# Surface Landau levels and the half-integer Hall effect

## Premises and conventions

A film of a three-dimensional topological insulator fills the region $|z|\le d/2$. Its top surface ($s=t$) lies at $z=d/2$ and its bottom surface ($s=b$) at $z=-d/2$, and both are described in one right-handed frame. The electron has charge $-e$ with $e>0$. A uniform magnetic field $\mathbf B=B\hat{\mathbf z}=\nabla\times\mathbf A$, of either sign, enters through the kinetic momentum $\boldsymbol\Pi=\mathbf p+e\mathbf A$. The Pauli matrices of the spin are $\tau_x,\tau_y,\tau_z$. The Hall conductivity is defined by $J_x=\sigma_{xy}\mathcal E_y$, where $\mathbf J$ is the sheet current density and $\boldsymbol{\mathcal E}$ the electric field.

The derivation rests on five premises.

1. The film has no side faces: its area $\mathcal A$ is taken to infinity with periodic boundary conditions. The chemical potential $\mu$ is common to both surfaces and lies in the bulk gap.

2. Each surface carries one Dirac cone, and there is no tunnelling between the surfaces. The surface Hamiltonians are
$$
H_s=\eta_s v\,(\tau_x\Pi_y-\tau_y\Pi_x)+m_s\tau_z+V_s . \tag{1}
$$
Here $v>0$ is the velocity, and $\eta_t=+1$, $\eta_b=-1$ express the opposite outward normals. The constant $V_s$ is the energy of the Dirac point. The mass $m_s$ is an energy and contains any Zeeman or exchange coupling to the spin along the common $z$ axis.

3. The electrons are independent, there is no disorder, and the temperature is zero. The chemical potential does not coincide with an energy level.

4. The Hall conductivity of the film is the sum of the contributions of the two cones and a remainder due to all other states. The contribution of a cone is computed with a cutoff $\Lambda$ on the energy of transitions from filled to empty states, in the limit $\Lambda\to\infty$. The remainder is independent of $B$, $m_t$, $m_b$ and $\mu$.

5. Time reversal maps the film with parameters $(B,m_t,m_b)$ onto the film with $(-B,-m_t,-m_b)$.

## Reduction to a single cone

The upper off-diagonal element of (1) is $i\eta_s v(\Pi_x-i\Pi_y)$. The constant unitary matrix $U_s=\mathrm{diag}(1,-i\eta_s)$ removes the factor $i\eta_s$ and leaves the diagonal unchanged. Dropping the index $s$ and measuring energies from $V_s$, we obtain for either surface

$$
H=U_s^\dagger(H_s-V_s)U_s=v(\tau_x\Pi_x+\tau_y\Pi_y)+m\tau_z
=\begin{pmatrix} m & v(\Pi_x-i\Pi_y)\\ v(\Pi_x+i\Pi_y) & -m\end{pmatrix}. \tag{2}
$$

Since $U_s$ commutes with the position operator, it changes neither the spectrum nor the conductivity. Both are therefore independent of $\eta_s$. The velocity operator is

$$
\hat v_x=\frac{i}{\hbar}[H,x]=v\tau_x,\qquad \hat v_y=\frac{i}{\hbar}[H,y]=v\tau_y . \tag{3}
$$

Time reversal is the antiunitary operator $\Theta=i\tau_yK$, with $K$ complex conjugation. It reverses $\mathbf p$ and all three Pauli matrices, so it turns $\mathbf p+e\mathbf A$ into $-(\mathbf p-e\mathbf A)$. In the kinetic term the two overall signs cancel and $\mathbf A$ is left reversed, while the mass term changes sign:

$$
\Theta H(B,m)\Theta^{-1}=H(-B,-m). \tag{4}
$$

It is thus enough to solve the problem for $B>0$ and both signs of $m$.

## Landau levels

The components of the kinetic momentum obey

$$
[\Pi_x,\Pi_y]=-i\hbar e(\partial_xA_y-\partial_yA_x)=-i\hbar eB .
$$

Define the magnetic length and the magnetic energy by

$$
\ell=\sqrt{\frac{\hbar}{e|B|}},\qquad \varepsilon=\frac{\sqrt2\,\hbar v}{\ell}=\sqrt{2e\hbar v^2|B|}. \tag{5}
$$

For $B>0$ the operator $a=\ell(\Pi_x-i\Pi_y)/(\sqrt2\,\hbar)$ satisfies

$$
[a,a^\dagger]=\frac{i\ell^2}{\hbar^2}[\Pi_x,\Pi_y]=1 .
$$

It is an oscillator lowering operator, with states $|N\rangle$, $N=0,1,2,\dots$, such that $a|N\rangle=\sqrt N\,|N-1\rangle$.

To count these states, take the gauge $\mathbf A=(0,Bx,0)$ and a rectangle with sides $L_x$ and $L_y$. The wave number $q$ along $y$ is conserved and takes values spaced by $2\pi/L_y$. Because $\Pi_y=\hbar(q+x/\ell^2)$, the oscillator is centred at $x=-q\ell^2$. The centres are spaced by $2\pi\ell^2/L_y$, so the width $L_x$ holds $\mathcal A/(2\pi\ell^2)$ of them. Each oscillator state therefore occurs with the areal degeneracy

$$
g=\frac{1}{2\pi\ell^2}=\frac{e|B|}{h}. \tag{6}
$$

In terms of $a$, the Hamiltonian (2) is

$$
H=\begin{pmatrix} m & \varepsilon a\\ \varepsilon a^\dagger & -m\end{pmatrix}.
$$

For $N\ge1$ it couples the spin-up state $|N-1,\uparrow\rangle$ to the spin-down state $|N,\downarrow\rangle$ and to no other. We call this pair shell $N$. Within it $H$ acts as

$$
H_N=\begin{pmatrix} m & \varepsilon\sqrt N\\ \varepsilon\sqrt N & -m\end{pmatrix}.
$$

This matrix is traceless and its square is $(N\varepsilon^2+m^2)$ times the unit matrix, so its eigenvalues are $\pm\sqrt{N\varepsilon^2+m^2}$. We label them by $j=\pm N$.

One basis state, $|0,\downarrow\rangle$, belongs to none of these pairs and forms shell $0$ by itself. Since $a|0\rangle=0$, it is an eigenstate with energy $-m$. The shells exhaust the basis, so the spectrum is complete.

By (4), the spectrum for $B<0$ and mass $m$ is that for $|B|$ and mass $-m$. The paired levels are unchanged, while the unpaired level has spin up and energy $+m$. For either sign of the field,

$$
\boxed{\;E_j=\operatorname{sgn}(j)\sqrt{2e\hbar v^2|B|\,|j|+m^2}\quad(j=\pm1,\pm2,\dots),\qquad E_0=-m\operatorname{sgn}B\;} \tag{7}
$$

Each level has the degeneracy (6). The levels increase strictly with $j$, because $E_{-1}<-|m|\le E_0\le|m|<E_1$. For $m\neq0$ the level $E_0$ has no partner at $-E_0$: it lies at the lower edge of the mass gap when $mB>0$ and at the upper edge when $mB<0$.

For $B>0$ we write the normalised eigenstates as

$$
|\psi_j\rangle=u_j\,\big||j|-1,\uparrow\big\rangle+w_j\,\big||j|,\downarrow\big\rangle ,
$$

with real coefficients. For $j\ne0$ the projector on $|\psi_j\rangle$ within its shell is $\tfrac12(1+H_{|j|}/E_j)$, and its diagonal elements give the weights

$$
u_j^2=\frac12\Big(1+\frac{m}{E_j}\Big),\qquad w_j^2=\frac12\Big(1-\frac{m}{E_j}\Big). \tag{8}
$$

The unpaired level has $u_0=0$ and $w_0=1$. All levels, including $j=0$, then satisfy

$$
2E_ju_j^2=E_j+m,\qquad 2E_jw_j^2=E_j-m,\qquad E_j^2-m^2=|j|\,\varepsilon^2 . \tag{9}
$$

## The Kubo formula in the Landau basis

A weak field $\mathcal E_y$ adds the potential energy $e\mathcal E_yy$. By (3), the matrix elements of $y$ between eigenstates $\alpha$ and $\beta$ of different energy are $y_{\beta\alpha}=i\hbar(\hat v_y)_{\beta\alpha}/(E_\alpha-E_\beta)$. To first order in the field, a filled state changes by

$$
\delta|\alpha\rangle=i\hbar e\mathcal E_y\sum_{\beta}\frac{(\hat v_y)_{\beta\alpha}}{(E_\alpha-E_\beta)^2}\,|\beta\rangle ,
$$

where the sum runs over $E_\beta\ne E_\alpha$. Its contribution to $J_x$ is $-(e/\mathcal A)\,2\,\mathrm{Re}\,\langle\alpha|\hat v_x\,\delta|\alpha\rangle$. In the sum over filled $\alpha$, the terms with filled $\beta$ cancel in pairs, since they are odd under the exchange of $\alpha$ and $\beta$. What remains is the Kubo formula

$$
\sigma_{xy}=\frac{2\hbar e^2}{\mathcal A}\sum_{\alpha\ \mathrm{filled}}\ \sum_{\beta\ \mathrm{empty}}
\frac{\mathrm{Im}\big[(\hat v_x)_{\alpha\beta}(\hat v_y)_{\beta\alpha}\big]}{(E_\alpha-E_\beta)^2}. \tag{10}
$$

Time reversal preserves the energies, reverses both velocities and conjugates their matrix elements. It therefore reverses the sign of (10), and with (4) this gives

$$
\sigma_{xy}(B,m,\mu)=-\sigma_{xy}(-B,-m,\mu). \tag{11}
$$

To evaluate (10), introduce $\tau_\pm=(\tau_x\pm i\tau_y)/2$ and set $P=\langle\alpha|\tau_+|\beta\rangle$ and $Q=\langle\alpha|\tau_-|\beta\rangle$. Then

$$
\mathrm{Im}\big[(\hat v_x)_{\alpha\beta}(\hat v_y)_{\beta\alpha}\big]
=v^2\,\mathrm{Im}\big[-i(P+Q)(Q^*-P^*)\big]=v^2\big(|P|^2-|Q|^2\big). \tag{12}
$$

The operator $\tau_+$ turns spin down into spin up and changes neither $q$ nor the oscillator state. For $B>0$ its matrix elements are therefore

$$
\langle\psi_j|\tau_+|\psi_k\rangle=u_jw_k\,\delta_{|j|,\,|k|+1},
$$

so transitions connect neighbouring shells. The sum over $q$ supplies a factor $g\mathcal A$, and by (5) and (6) the prefactor becomes $2\hbar e^2v^2g=(e^2/h)\,\varepsilon^2$.

Let $f_j$ be $1$ for a filled level and $0$ for an empty one. A pair of levels with $|j|=|k|+1$ enters through $+|P|^2$ if $j$ is filled and $k$ empty, and through $-|Q|^2$ if $k$ is filled and $j$ empty. Both cases are contained in

$$
\sigma_{xy}=\frac{e^2}{h}\sum_{|j|=|k|+1}(f_j-f_k)\,T_{jk},\qquad
T_{jk}=\frac{\varepsilon^2u_j^2w_k^2}{(E_j-E_k)^2}. \tag{13}
$$

## Two sum rules and the half-integer

Each level is coupled to the shell below its own and to the shell above it. Define the corresponding total weights

$$
S_j^-=\sum_{|k|=|j|-1}T_{jk},\qquad S_j^+=\sum_{|k|=|j|+1}T_{kj}.
$$

Both follow from one identity. For a shell with energies $\pm R$ and any constant $c$, bringing the two terms over a common denominator gives

$$
\frac{1+c/R}{2(E-R)^2}+\frac{1-c/R}{2(E+R)^2}=\frac{E^2+R^2+2cE}{(E^2-R^2)^2}. \tag{14}
$$

In $S_j^-$ the weights $w_k^2$ of (8) correspond to $c=-m$, and $R^2=E_j^2-\varepsilon^2$. When the lower shell is shell $0$, its single term is $1/(E_j+m)^2=(E_j-m)^2/(E_j^2-m^2)^2$, which equals the right side of (14) with $c=-m$ and $R^2=m^2$. For all $j\neq0$ we thus find, using (9),

$$
S_j^-=\frac{u_j^2}{\varepsilon^2}\big[2E_j(E_j-m)-\varepsilon^2\big]=|j|-u_j^2 . \tag{15}
$$

The last form also holds for $j=0$, where there is no lower shell and $u_0=0$.

In $S_j^+$ the weights $u_k^2$ correspond to $c=+m$, and $R^2=E_j^2+\varepsilon^2$. Hence

$$
S_j^+=\frac{w_j^2}{\varepsilon^2}\big[2E_j(E_j+m)+\varepsilon^2\big]=|j|+w_j^2 . \tag{16}
$$

The coefficient of $f_j$ in (13) is the difference

$$
S_j^--S_j^+=-(u_j^2+w_j^2)=-1 . \tag{17}
$$

Filling any one level, the unpaired level included, changes $\sigma_{xy}$ by $-e^2/h$. This equals the response of $g$ electrons per unit area moving with the drift velocity $\mathcal E_y/B$ along $x$, for which $J_x=-eg\,\mathcal E_y/B=-(e^2/h)\mathcal E_y$.

Equation (17) fixes the steps of $\sigma_{xy}$. Its value requires the sum over the infinitely many filled levels, with the cutoff of premise 4. Let $n$ be the index of the highest filled level, so that $E_n<\mu<E_{n+1}$. For $N>|n|$, two transitions connect shells $N$ and $N+1$, namely $-(N+1)\to N$ and $-N\to N+1$. They have the same energy $E_N+E_{N+1}$, which grows with $N$. A large cutoff $\Lambda$ therefore keeps all transitions among the shells $0,1,\dots,M$ and no others, where $M\to\infty$ as $\Lambda\to\infty$.

The filled levels within these shells are $j=-M,\dots,n$. The $n+M$ levels from $-M+1$ to $n$ keep all their couplings, and each contributes $-1$ by (17). The level $-M$ has lost its coupling to shell $M+1$ and contributes $S_{-M}^-$. The truncated sum is

$$
\frac{\sigma_{xy}^{(M)}}{e^2/h}=-(n+M)+\big(M-u_{-M}^2\big)
=-n-\frac12+\frac{m}{2\sqrt{M\varepsilon^2+m^2}} . \tag{18}
$$

The last term vanishes as $M\to\infty$. The half-integer is the limit of $u_{-M}^2$, the spin-up weight of a level deep in the filled sea.

For $B<0$ we use (11). The systems $(B,m)$ and $(-B,-m)$ have the same spectrum and thus the same $n$, so the conductivity of one surface is

$$
\boxed{\;\sigma_{xy}=-\operatorname{sgn}(B)\Big(n+\frac12\Big)\frac{e^2}{h}\;} \tag{19}
$$

Exchanging $x$ and $y$ in (10) reverses its sign, so for $B>0$ the result reads $\sigma_{yx}=(n+\tfrac12)e^2/h$. The velocity and the mass determine where the steps occur, and the plateau values are independent of both.

With the Dirac-point energy $V$ restored, counting the levels (7) below $\mu$ gives

$$
n=\begin{cases}
\lfloor X\rfloor, & \mu-V>|m|,\\
-1-\lfloor X\rfloor, & \mu-V<-|m|,
\end{cases}
\qquad X=\frac{(\mu-V)^2-m^2}{\varepsilon^2}, \tag{20}
$$

where $\lfloor X\rfloor$ is the largest integer not exceeding $X$.

## Chemical potential in the mass gap

For $|\mu-V|<|m|$ the unpaired level decides the value of $n$. If $mB>0$ it is filled and $n=0$; if $mB<0$ it is empty and $n=-1$. In both cases (19) becomes

$$
\sigma_{xy}=-\operatorname{sgn}(m)\,\frac{e^2}{2h}, \tag{21}
$$

whatever the sign and size of $B$.

The same value follows from (10) at $B=0$. The states are then plane waves of wave vector $\mathbf q$ with energies $\pm E$, where $E=\sqrt{\hbar^2v^2q^2+m^2}$, and the velocity connects the two states of equal $\mathbf q$. Call the lower spinor $|-\rangle$ and the upper one $|+\rangle$. Completeness gives $|+\rangle\langle+|=1-|-\rangle\langle-|$, the expectation values of $\tau_x$ and $\tau_y$ are real, and $\tau_x\tau_y=i\tau_z$. Therefore

$$
\mathrm{Im}\big[\langle-|\tau_x|+\rangle\langle+|\tau_y|-\rangle\big]=\langle-|\tau_z|-\rangle=-\frac mE .
$$

With $\hbar^2v^2q\,dq=E\,dE$, equation (10) yields

$$
\sigma_{xy}=-2\hbar e^2v^2\int\frac{d^2q}{(2\pi)^2}\,\frac{m}{4E^3}
=-\frac{e^2}{h}\,\frac m2\int_{|m|}^\infty\frac{dE}{E^2}
=-\operatorname{sgn}(m)\,\frac{e^2}{2h}.
$$

The conductivity in the mass gap is thus constant as $B$ passes through zero.

## The slab

By premise 5 and the argument leading to (11), the Hall conductivity of the whole film is odd under the joint reversal of $B$, $m_t$ and $m_b$. The contribution of each cone is odd as well, so the remainder of premise 4 is odd. It is also independent of these parameters, and hence it vanishes.

Both cones reduce to (2) in the common frame and feel the same $B$. Let $n_t$ and $n_b$ be the indices of their highest filled levels. Adding (19) for the two surfaces gives, under premises 1 to 5,

$$
\boxed{\;\sigma_{xy}^{\rm slab}=-\operatorname{sgn}(B)\,\nu\,\frac{e^2}{h},\qquad \nu=n_t+n_b+1\;} \tag{22}
$$

The two half-integers add to an integer, with three consequences.

- If $V_t=V_b$ and $m_t=m_b$, the two ladders of levels coincide. Then $n_t=n_b=n$, and $\nu=2n+1$ runs through the odd integers in steps of two.

- If the masses are equal to $m$ and $0<V_t-V_b<E_1-|m|$, no other level lies between the two unpaired levels. For $V_b+E_0<\mu<V_t+E_0$ we have $n_b=0$ and $n_t=-1$. The surface contributions cancel, giving a plateau with $\nu=0$ and width $V_t-V_b$.

- If $\mu$ lies in both mass gaps, (21) gives $\sigma_{xy}^{\rm slab}=-\tfrac12(\operatorname{sgn}m_t+\operatorname{sgn}m_b)\,e^2/h$, also at $B=0$. Its magnitude is $e^2/h$ for masses of equal sign and zero for masses of opposite sign.

## Illustration: a model of a strained HgTe film

Consider a model of a strained HgTe film of thickness $d$ = 70 nm in a field $B$ = 0.25 T, taken to obey premises 1 to 5. Both surfaces have an assumed velocity $v$ = 5 × 10⁵ m/s and an assumed mass $m$ = 1 meV. The strain is represented by a bulk gap of assumed width 20 meV, centred on zero energy throughout the film. The numbers below rest on these assumptions and are results of the model.

To separate the two Dirac points, let the film carry a uniform electric displacement $D_z=eN_D$, with an assumed $N_D$ = 10¹⁰ cm$^{-2}$ that is held fixed as $\mu$ varies. For the permittivity we take the static dielectric constant of bulk HgTe, $\kappa$ = 21 (compiled value, Zhu 2018). The potential energy of an electron is $eD_zz/(\kappa\epsilon_0)$, with $\epsilon_0$ the vacuum permittivity. Taking both Dirac points to lie at zero energy when $D_z=0$, we have

$$
V_t=-V_b=\frac{e^2N_Dd}{2\kappa\epsilon_0},
$$

so that $V_t-V_b$ = 6.03 meV.

Equations (5) and (6) give $\ell$ = 51.3 nm, $\varepsilon$ = 9.07 meV and $g$ = 6.04 × 10⁹ cm$^{-2}$. By (7) the unpaired level of each surface lies at $E_0=-m$ relative to its Dirac point. The first paired levels lie at $\pm E_1$ and $\pm E_2$, with $E_1$ = 9.13 meV and $E_2$ = 12.87 meV.

Six levels fall inside the bulk gap. They bound five plateaus, whose conductivities follow from (22):

| Lower edge of plateau (meV) | Upper edge of plateau (meV) | $n_t$ | $n_b$ | $\nu$ | $\sigma_{xy}^{\rm slab}$ in units of $e^2/h$ |
|---|---|---|---|---|---|
| $V_t+E_{-2}$ = -9.85 | $V_t+E_{-1}$ = -6.11 | $-2$ | $-1$ | $-2$ | $+2$ |
| $V_t+E_{-1}$ = -6.11 | $V_b+E_0$ = -4.02 | $-1$ | $-1$ | $-1$ | $+1$ |
| $V_b+E_0$ = -4.02 | $V_t+E_0$ = 2.02 | $-1$ | $0$ | $0$ | $0$ |
| $V_t+E_0$ = 2.02 | $V_b+E_1$ = 6.11 | $0$ | $0$ | $1$ | $-1$ |
| $V_b+E_1$ = 6.11 | $V_b+E_2$ = 9.85 | $0$ | $1$ | $2$ | $-2$ |

The offset satisfies $V_t-V_b<E_1-|m|$, so the plateau with $\nu=0$ lies between the two unpaired levels and is centred on $\mu=-m$. By (7), reversing the field at fixed $m$ moves both unpaired levels up by $2m$ and centres this plateau on $\mu=+m$.

How do the half-integers of the two surfaces combine into the integer plateaus of the film? The figure shows the contribution (19) of each surface and their sum (22) as $\mu$ crosses the bulk gap, at fixed $B$ = 0.25 T, $m$ = 1 meV and $V_t-V_b$ = 6.03 meV. Each surface steps down by $e^2/h$ at its own levels, and because the offset shifts the two staircases against each other, the sum descends through the integers one at a time, with the plateau $\nu=0$ around $\mu=-m$, where the top surface gives $+\tfrac12e^2/h$ and the bottom surface $-\tfrac12e^2/h$.

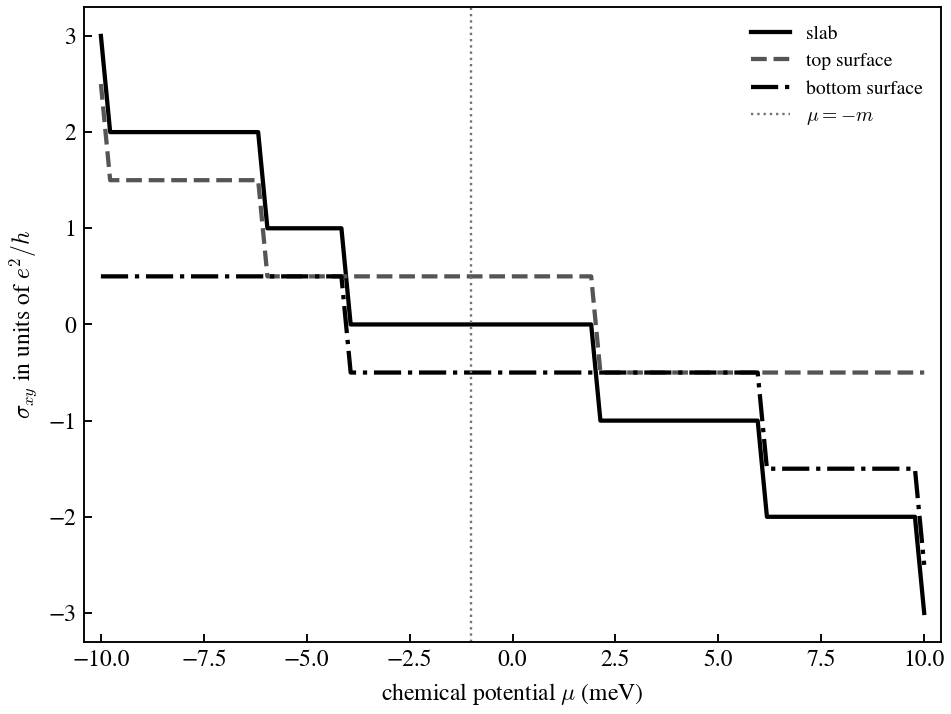

Finally, keep the field positive and set $\mu$ = 8 meV. Equation (20) gives $X$ = 0.290 on the top surface and $X$ = 1.46 on the bottom surface, so $n_t=0$ and $n_b=1$. The top surface contributes $-\tfrac12e^2/h$ and the bottom surface $-\tfrac32e^2/h$. The Hall conductivity of the model film is $\sigma_{xy}^{\rm slab}=-2e^2/h$ = −7.75 × 10⁻⁵ S.